\section*{Radical attenuation by weakly reactive via walls}

\subsection*{Statement}

A straight cylindrical via has diameter $d$ and depth $z$. Radicals of mean speed $v$ enter at the mouth, where their number density is held at $n_0$. A radical that strikes the side wall is lost with probability $s$, and one that strikes the floor is lost with probability $S$. The floor-to-mouth density ratio is
\begin{equation}
\frac{n(z)}{n_0}=\frac{1}{\cosh f+b\sinh f},\qquad
f=\frac{z}{d}\sqrt{3s},\qquad
b=\frac{\sqrt3\,S}{4\sqrt s}.
\label{eq:general}
\end{equation}

The premises are a steady state, $z\gg d$, $s\ll1$ and $S\ll1$, diffuse re-emission of the surviving radicals, and no collisions, sources or losses in the gas inside the via. The Knudsen diffusivity is then $D=dv/3$, and to leading order the flux striking a surface is $nv/4$.

The smallest model with an interior point has two unknown densities: $n_1$ at half depth and $n_2$ at the floor. With $g=bf=3Sz/(4d)$, its solution is
\begin{equation}
\frac{n_2}{n_0}=\frac{1}{1+\dfrac{f^2}{2}+\dfrac{f^4}{32}+g\left(1+\dfrac{f^2}{8}\right)} .
\label{eq:two}
\end{equation}
This ratio has exactly the hyperbolic form of (\ref{eq:general}), with shifted parameters:
\begin{equation}
\frac{n_2}{n_0}=\frac{1}{\cosh f_2+b_2\sinh f_2},\qquad
f_2=4\,\mathrm{arsinh}\frac f4,\qquad
b_2=\frac{b}{\sqrt{1+f^2/16}} .
\label{eq:twohyp}
\end{equation}
The same model with $N$ equal steps has
\begin{equation}
\frac{n_N}{n_0}=\frac{1}{\cosh f_N+b_N\sinh f_N},\quad
f_N=2N\,\mathrm{arsinh}\frac{f}{2N},\quad
b_N=\frac{b}{\sqrt{1+f^2/(4N^2)}},
\label{eq:N}
\end{equation}
and it tends to (\ref{eq:general}) as $N\to\infty$.

\subsection*{Numbers for fluorine radicals}

Take a model via with oxidized silicon walls, $d=$ 5000 nm and $z=$ 50000 nm. The loss probabilities of F radicals are assumed to be $s=$ 0.01 on the wall and $S=$ 0.05 on the floor. Then $f=$ 1.73, $b=$ 0.217 and $g=$ 0.375. The speed $v$ cancels, because diffusion and both losses are proportional to it.

\begin{center}
\begin{tabular}{lccc}
Model & $f_N$ & $b_N$ & Floor-to-mouth ratio\\
\hline
$N=1$ & 1.57 & 0.164 & 0.3478\\
$N=2$ & 1.68 & 0.199 & 0.3033\\
$N=4$ & 1.72 & 0.212 & 0.2899\\
$N=8$ & 1.73 & 0.215 & 0.2863\\
Continuum, (\ref{eq:general}) & 1.73 & 0.217 & 0.2851
\end{tabular}
\end{center}

The two-site ratio exceeds the continuum ratio by 6.4\,\%. At half depth the two-site model gives $n_1/n_0=$ 0.474, and the continuum gives 0.459.

\subsection*{Proof of the general statement}

Let $x$ be the depth below the mouth. A slice of thickness $\mathrm dx$ has wall area $\pi d\,\mathrm dx$ and volume $\pi d^2\,\mathrm dx/4$. The wall loss per unit volume is therefore
\begin{equation}
\frac{4}{d}\,s\,\frac{nv}{4}=\frac{sv}{d}\,n .
\end{equation}
In the steady state, diffusion supplies this loss:
\begin{equation}
\frac{dv}{3}\,\frac{\mathrm d^2n}{\mathrm dx^2}=\frac{sv}{d}\,n
\quad\Longrightarrow\quad
\frac{\mathrm d^2n}{\mathrm dx^2}=\frac{3s}{d^2}\,n=\frac{f^2}{z^2}\,n .
\label{eq:ode}
\end{equation}
At the floor the arriving diffusive flux equals the loss flux:
\begin{equation}
-\frac{dv}{3}\left.\frac{\mathrm dn}{\mathrm dx}\right|_{z}=\frac{Sv}{4}\,n(z)
\quad\Longrightarrow\quad
-z\left.\frac{\mathrm dn}{\mathrm dx}\right|_{z}=g\,n(z)=bf\,n(z).
\label{eq:floor}
\end{equation}
The solution of (\ref{eq:ode}) that satisfies (\ref{eq:floor}) is
\begin{equation}
n(x)=n(z)\left[\cosh\!\left(f\,\frac{z-x}{z}\right)+b\sinh\!\left(f\,\frac{z-x}{z}\right)\right].
\end{equation}
Setting $x=0$ and $n(0)=n_0$ gives (\ref{eq:general}).

\subsection*{Proof for the two-site model}

The sites are a distance $a=z/2$ apart. The diffusive flux from one site to the next is $D/a$ times their density difference. The middle site carries the loss of a wall length $a$. The floor site carries the loss of a wall length $a/2$ and the floor loss. The remaining wall length $a/2$ belongs to the mouth, whose density is held fixed. Per unit cross-section, the balances are
\begin{equation}
\begin{aligned}
\frac Da\,(n_0-2n_1+n_2)&=a\,\frac{sv}{d}\,n_1,\\
\frac Da\,(n_1-n_2)&=\left(\frac a2\,\frac{sv}{d}+\frac{Sv}{4}\right)n_2 .
\end{aligned}
\end{equation}
Multiplication by $a/D$, with $D=dv/3$ and $a=z/2$, turns them into
\begin{equation}
\begin{pmatrix}2+\dfrac{f^2}{4}&-1\\ -1&1+\dfrac{f^2}{8}+\dfrac g2\end{pmatrix}
\begin{pmatrix}n_1\\ n_2\end{pmatrix}=\begin{pmatrix}n_0\\0\end{pmatrix}.
\end{equation}
By Cramer's rule $n_2/n_0$ is the reciprocal of the determinant. With $c=1+f^2/8$ the determinant is
\begin{equation}
2c\left(c+\frac g2\right)-1=2c^2-1+gc ,
\end{equation}
which is the denominator of (\ref{eq:two}). The second row gives $n_1=(c+g/2)\,n_2$.

\subsection*{Proof for $N$ steps}

With $a=z/N$, the same balances read
\begin{equation}
\begin{aligned}
n_{j-1}+n_{j+1}&=2\cosh\theta\;n_j\quad(1\le j<N),\\
n_{N-1}&=\left(\cosh\theta+\frac gN\right)n_N,
\end{aligned}
\end{equation}
where
\begin{equation}
\cosh\theta=1+\frac{f^2}{2N^2},\qquad \sinh\frac\theta2=\frac{f}{2N}.
\end{equation}
The recursion, started at the floor, has the solution
\begin{equation}
n_{N-k}=n_N\left[\cosh k\theta+\frac{g}{N\sinh\theta}\,\sinh k\theta\right].
\end{equation}
Here $N\theta=f_N$. Moreover,
\begin{equation}
N\sinh\theta=2N\sinh\frac\theta2\cosh\frac\theta2=f\sqrt{1+\frac{f^2}{4N^2}},
\end{equation}
so that $g/(N\sinh\theta)=b_N$. Setting $k=N$ gives (\ref{eq:N}), and $N=2$ gives (\ref{eq:twohyp}).

\subsection*{Comparison with the general statement}

\textbf{Sign of the difference.} For $y>0$ one has $\mathrm{arsinh}\,y<y$, so $f_N<f$. The square root in $b_N$ exceeds 1, so $b_N<b$ for $S>0$. The denominator grows with both parameters. Every site model with $s>0$ therefore overestimates the floor density relative to (\ref{eq:general}).

\textbf{Convergence.} Since $\mathrm{arsinh}(y)/y$ decreases with $y$ and tends to 1 as $y\to0$, $f_N$ rises to $f$ as $N$ grows. Likewise $b_N$ rises to $b$. The ratio thus falls monotonically to the continuum value.

\textbf{No wall loss.} As $s\to0$ at fixed $S$ and $z/d$, $f\to0$ while $g$ stays fixed. Equations (\ref{eq:general}) and (\ref{eq:two}) then both give $1/(1+g)$, which is 0.727 for the model via. The two-site model agrees exactly here because the density profile is linear.

\textbf{No floor loss.} With $S=0$, (\ref{eq:general}) gives $1/\cosh f=$ 0.343, and (\ref{eq:two}) gives 0.360. In this model via, wall loss alone lowers the floor density more than floor loss alone.

\textbf{Deep via.} For $f\to\infty$ at fixed $b$, (\ref{eq:general}) approaches $2e^{-f}/(1+b)$. Each further depth $d/\sqrt{3s}$, here 5.77 diameters, then lowers the floor density by a factor $e$.

The site models with $N=1$, $N=2$ and $N=4$ are compared with the continuum result (\ref{eq:general}) in a plot of the floor-to-mouth ratio against $z/d$, with $s=$ 0.01 and $S=$ 0.05 held fixed. On the logarithmic scale the continuum curve is nearly straight, while the site models fall more slowly and overestimate the floor density by a factor that grows with depth. At each depth, a larger $N$ brings the ratio closer to the continuum.

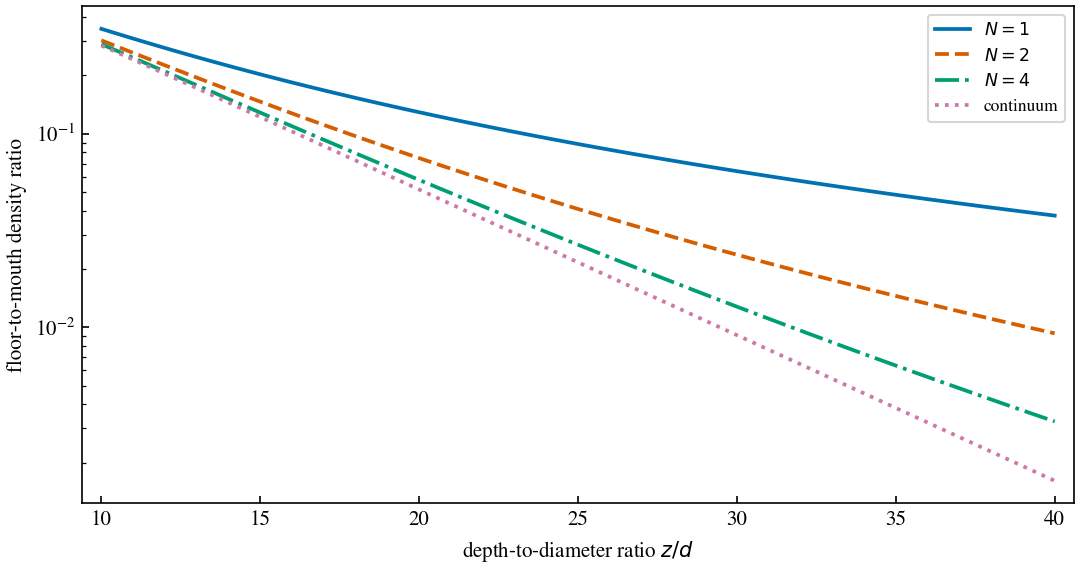

